# Lognormal spheres in whole powder pattern modelling

**Student:** Whole powder pattern modelling computes each diffraction line from a model of the microstructure. For spheres of many diameters, how can two parameters fix the whole size profile? What are we assuming?

**Lecturer:** Five premises.

1. Scattering is kinematic, every crystallite is uniformly illuminated, and the instrument adds no width.
2. The crystallites are spheres cut from the same lattice, free of strain and faults. They are randomly oriented, and their intensities add without interference.
3. Each reflection is treated separately, with its structure factor and angular factors constant across the line. The sum over unit cells is replaced by an integral over the crystallite.
4. In the powder average, a sphere of constant scattering-vector length is replaced by its tangent plane normal to the reciprocal lattice vector.
5. The diameters $D$ are lognormally distributed by number, with $\sigma>0$:

$$g(D)=\frac{1}{D\sigma\sqrt{2\pi}}\exp\left[-\frac{(\ln D-\mu)^2}{2\sigma^2}\right].$$

We count all lengths in nanometres, so that $\ln D$ is defined and the median diameter is $D_0=e^\mu$. For wavelength $\lambda$, scattering angle $2\theta$ and plane spacing $d$, the position along the line is $s=2\sin\theta/\lambda-1/d$.

## From one sphere to the powder

**Student:** A crystallite's amplitude is proportional to its volume $V$. Shouldn't its line then carry the weight $V^2$?

**Lecturer:** That is the intensity at the reciprocal lattice point itself, and we need the integral around it. Let $\chi(\mathbf r)$ be 1 inside the crystallite and 0 outside. By premises 1 and 3, the amplitude at an offset $\mathbf q$ from the reciprocal lattice point is, up to a factor common to all crystallites,

$$\Phi(\mathbf q)=\int\chi(\mathbf r)\,e^{2\pi i\mathbf q\cdot\mathbf r}\,d^3r .$$

Multiply by the complex conjugate and call the separation of the two points $\mathbf u$:

$$|\Phi|^2=\int V_c(\mathbf u)\,e^{2\pi i\mathbf q\cdot\mathbf u}\,d^3u,\qquad V_c(\mathbf u)=\int\chi(\mathbf r)\chi(\mathbf r+\mathbf u)\,d^3r .$$

Here $V_c$ is the volume common to the crystallite and a copy shifted by $\mathbf u$. Put the $z$ axis along the reciprocal lattice vector. Premise 4 tells us to integrate over $q_x$ and $q_y$ at $q_z=s$, which produces $\delta(u_x)\delta(u_y)$. With $L=u_z$ there remains

$$I_D(s)=\int_{-\infty}^{\infty}V_c(L)\,e^{2\pi isL}\,dL. \tag{1}$$

Integrating over $s$ gives $\delta(L)$, so the area of the line is $V_c(0)=V$. The weight is the first power of the volume.

**Student:** Then I need the common volume of two equal spheres whose centres are $L$ apart.

**Lecturer:** It is even in $L$, so take $L\ge0$. For $L\le D$ the overlap consists of two caps that meet at a distance $L/2$ from each centre. Slicing a cap into discs gives

$$V_c=2\int_{L/2}^{D/2}\pi\left(\frac{D^2}{4}-z^2\right)dz=\frac{\pi}{6}\left(D^3-\frac32D^2L+\frac12L^3\right). \tag{2}$$

For $L>D$ the overlap is zero. By premise 2 we add the lines (1) with the number weights $g(D)$. Define the moments $M_n=\int_0^\infty D^ng\,dD$ and divide by the mean volume $\pi M_3/6$. The line of unit area is then

$$I(s)=2\int_0^\infty A_S(L)\cos(2\pi sL)\,dL, \tag{3}$$

with the size Fourier coefficient

$$A_S(L)=\frac1{M_3}\int_L^\infty\left(D^3-\frac32D^2L+\frac12L^3\right)g(D)\,dD. \tag{4}$$

No direction appears in (2), so every reflection has this same profile on the $s$ scale.

## The closed form

**Student:** Why not start the integral at zero? Then (4) would be a cubic in $L$ with the moments as coefficients.

**Lecturer:** The bracket factorises as $(D-L)^2(D+L/2)$, which is positive for $D<L$ as well. Starting at zero would credit an overlap to spheres that do not touch their copies, and your cubic would grow as $L^3$. We need the truncated moments

$$T_n(L)=\int_L^\infty D^ng(D)\,dD .$$

Substitute $x=\ln D$:

$$T_n=\frac1{\sigma\sqrt{2\pi}}\int_{\ln L}^\infty\exp\left[nx-\frac{(x-\mu)^2}{2\sigma^2}\right]dx .$$

Complete the square in the exponent:

$$nx-\frac{(x-\mu)^2}{2\sigma^2}=n\mu+\frac{n^2\sigma^2}{2}-\frac{(x-\mu-n\sigma^2)^2}{2\sigma^2}.$$

Now put $t=(x-\mu-n\sigma^2)/(\sigma\sqrt2)$ and use the definition $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-t^2}dt$:

$$T_n(L)=\frac12\,e^{n\mu+n^2\sigma^2/2}\operatorname{erfc}z_n,\qquad z_n=\frac{\ln L-\mu-n\sigma^2}{\sigma\sqrt2}. \tag{5}$$

As $L\to0$, $z_n\to-\infty$ and $\operatorname{erfc}z_n\to2$. The full moments are therefore

$$M_n=\exp\left(n\mu+\frac{n^2\sigma^2}{2}\right). \tag{6}$$

**Student:** A cubic has four coefficients, so I expect four error functions.

**Lecturer:** The bracket in (4) has no term in $DL^2$, so $T_1$ is absent and $M_3A_S=T_3-\frac32LT_2+\frac12L^3T_0$. Inserting (5) and (6) leaves three terms:

$$\boxed{\begin{aligned}A_S(L)={}&\frac12\operatorname{erfc}z_3-\frac{3L}{4}\,e^{-\mu-5\sigma^2/2}\operatorname{erfc}z_2\\&+\frac{L^3}{4}\,e^{-3\mu-9\sigma^2/2}\operatorname{erfc}z_0 .\end{aligned}} \tag{7}$$

Together with (3), this fixes the profile from $\mu$ and $\sigma$. Despite its negative middle term, the sum is positive, because the integrand of (4) is positive for $D>L$.

## Two mean lengths

**Student:** The powder has one mean diameter, $M_1$. Why should its line define two mean lengths?

**Lecturer:** The shift in (1) is along $z$, so the line measures thicknesses along $z$. Cut all crystallites into thin columns in that direction. Let $p(\ell)\,d\ell$ be the fraction of the total cross-sectional area that belongs to columns of length between $\ell$ and $\ell+d\ell$. A column's volume is its area times $\ell$, so the area-weighted and volume-weighted mean lengths are

$$\langle L\rangle_A=\int_0^\infty\ell\,p\,d\ell,\qquad\langle L\rangle_V=\frac{\int_0^\infty\ell^2p\,d\ell}{\int_0^\infty\ell\,p\,d\ell}.$$

A column longer than $L$ overlaps its shifted copy over the length $\ell-L$, and a shorter one does not overlap at all. Dividing the total overlap by the total volume gives

$$A_S(L)=\frac1{\langle L\rangle_A}\int_L^\infty(\ell-L)\,p(\ell)\,d\ell .$$

Differentiate at $L=0^+$, using $\int_0^\infty p\,d\ell=1$. Separately, integrate over $L$, using $\int_0^\ell(\ell-L)\,dL=\ell^2/2$. The results are

$$A_S'(0^+)=-\frac1{\langle L\rangle_A},\qquad 2\int_0^\infty A_S\,dL=\langle L\rangle_V. \tag{8}$$

By (3) the second expression is the peak height $I(0)$. The integral breadth, defined as area over height, is thus $\beta=1/\langle L\rangle_V$.

**Student:** So now we must differentiate and integrate three error functions?

**Lecturer:** We can work on (4) instead. Its bracket vanishes at $D=L$, so the moving limit contributes nothing to the derivative:

$$A_S'(L)=-\frac{3}{2M_3}\int_L^\infty(D^2-L^2)\,g(D)\,dD .$$

At $L=0^+$ this equals $-3M_2/(2M_3)$. With (6) and (8),

$$\boxed{\langle L\rangle_A=\frac23\frac{M_3}{M_2}=\frac23\exp\left(\mu+\frac52\sigma^2\right).} \tag{9}$$

For the area under $A_S$, the integrand of (4) is non-negative, so Tonelli's theorem lets us integrate over $L$ first:

$$\int_0^D\left(D^3-\frac32D^2L+\frac12L^3\right)dL=\left(1-\frac34+\frac18\right)D^4=\frac38D^4 .$$

Averaging over $g$, dividing by $M_3$ and doubling gives

$$\boxed{\langle L\rangle_V=\frac34\frac{M_4}{M_3}=\frac34\exp\left(\mu+\frac72\sigma^2\right).} \tag{10}$$

The median cancels from the ratio:

$$\boxed{R=\frac{\langle L\rangle_V}{\langle L\rangle_A}=\frac98\frac{M_2M_4}{M_3^2}=\frac98\,e^{\sigma^2}.} \tag{11}$$

**Student:** That looks wrong. As $\sigma\to0$ all spheres become identical, so the ratio should tend to 1.

**Lecturer:** Identical spheres still contain unequal columns. At a distance $\rho$ from the axis, $\ell^2=D^2-4\rho^2$, so a ring has the area $2\pi\rho\,|d\rho|=(\pi/2)\,\ell\,|d\ell|$. Dividing by $\pi D^2/4$ gives $p=2\ell/D^2$ for $0\le\ell\le D$. Its mean is $2D/3$ and its mean square is $D^2/2$, so $R=(1/2)/(4/9)=9/8$. That factor comes from the shape, and $e^{\sigma^2}$ comes from the spread of diameters.

**Student:** Then I can solve (11) and (9) for the parameters:

$$\sigma^2=\ln\frac{8R}{9},\qquad D_0=\frac32\langle L\rangle_A\left(\frac{8R}{9}\right)^{-5/2}. \tag{12}$$

If that gives a positive $\sigma^2$, have I shown that the powder is lognormal?

**Lecturer:** No. The moment forms in (9) to (11) hold for any distribution of spheres with finite $M_4$. The Cauchy–Schwarz inequality gives $M_3^2\le M_2M_4$, hence $R\ge9/8$, with equality for a single diameter. Every such distribution with a spread therefore yields a positive $\sigma^2$ in (12), so the two lengths cannot test premise 5. A ratio below $9/8$ would contradict at least one of premises 1 to 4.

## Numerical illustration

**Student:** Does the spread matter much if I hold the median fixed?

**Lecturer:** Take a model of spherical silicon nanocrystals in a memory oxide, obeying our five premises, with the scattering of the oxide left out. Assume a median diameter of 5 nm and compare two assumed widths, $\sigma$ = 0.1 and $\sigma$ = 0.5. Equations (6) to (11) give these values for the model:

| Quantity | $\sigma$ = 0.1 | $\sigma$ = 0.5 |
|---|---|---|
| Mean diameter $M_1$ (nm) | 5.03 | 5.67 |
| $\langle L\rangle_A$ (nm) | 3.42 | 6.23 |
| $\langle L\rangle_V$ (nm) | 3.88 | 9.00 |
| Ratio $R$ | 1.136 | 1.445 |
| Integral breadth $\beta$ (nm⁻¹) | 0.257 | 0.111 |
| $A_S(D_0)$ | 0.0095 | 0.3388 |

**Student:** The mean diameter rises by 12.7 percent, yet the line narrows by a factor of 2.32. Half the spheres lie below the median in both cases, so where does that factor come from?

**Lecturer:** From the volume weighting. The spheres above the median supply the fraction $T_3(D_0)/M_3=\frac12\operatorname{erfc}(-3\sigma/\sqrt2)$ of the line's area. That is 61.8 percent for the narrow distribution and 93.3 percent for the wide one. If you read the breadth as that of identical spheres, (10) gives the diameter $4/(3\beta)$, which is 5.18 nm in the first case and 12.0 nm in the second. If you take both the initial slope and the area of $A_S$ and apply (12), you recover the widths 0.10 and 0.50, and in both cases the median of 5.00 nm.

How does the spread show in the initial slope and the area of $A_S$? The plot gives (7) for $\sigma$ = 0.1 and $\sigma$ = 0.5 at the fixed median of 5 nm, together with the initial tangents, which by (8) reach zero at $\langle L\rangle_A$ = 3.42 nm and 6.23 nm. The narrow distribution's curve has almost vanished at $L=D_0$, while the wide one's falls more slowly and keeps a long tail from the spheres above the median, so it encloses the larger area $\langle L\rangle_V/2$ and gives the narrower line.

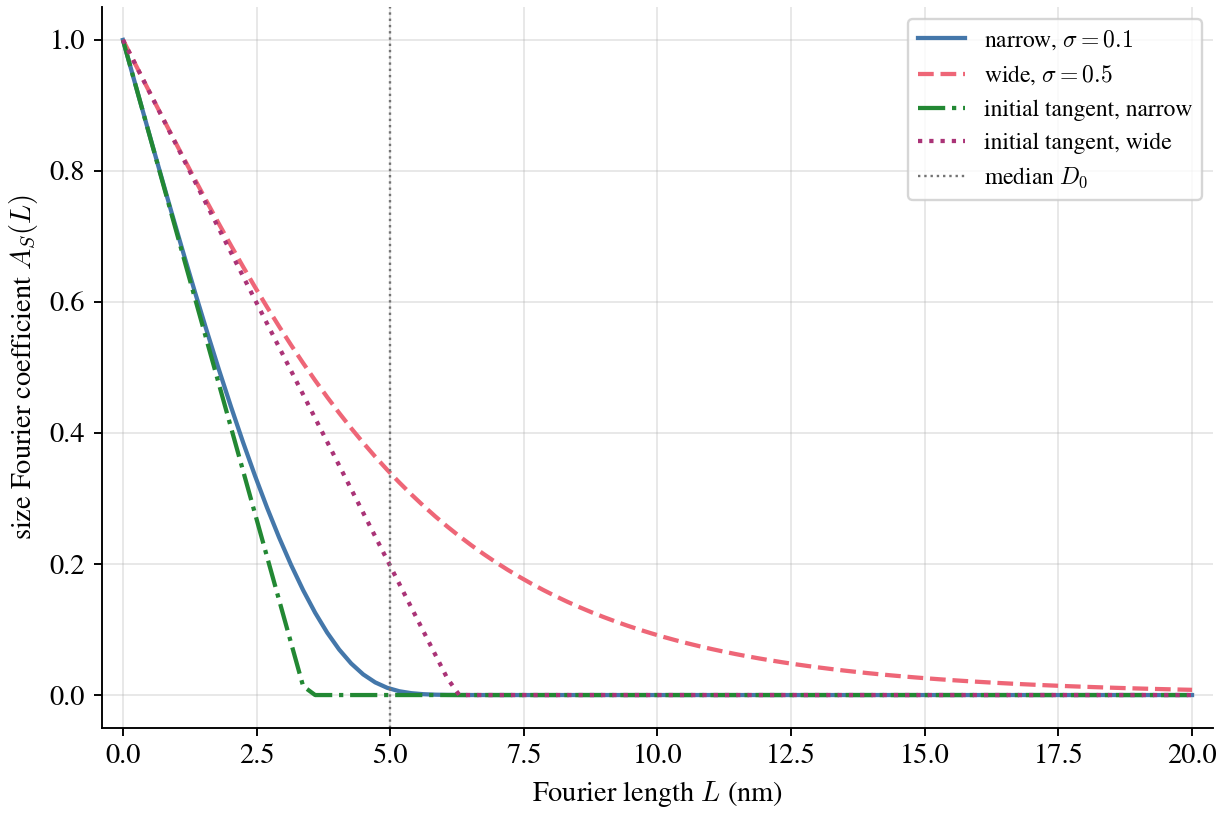

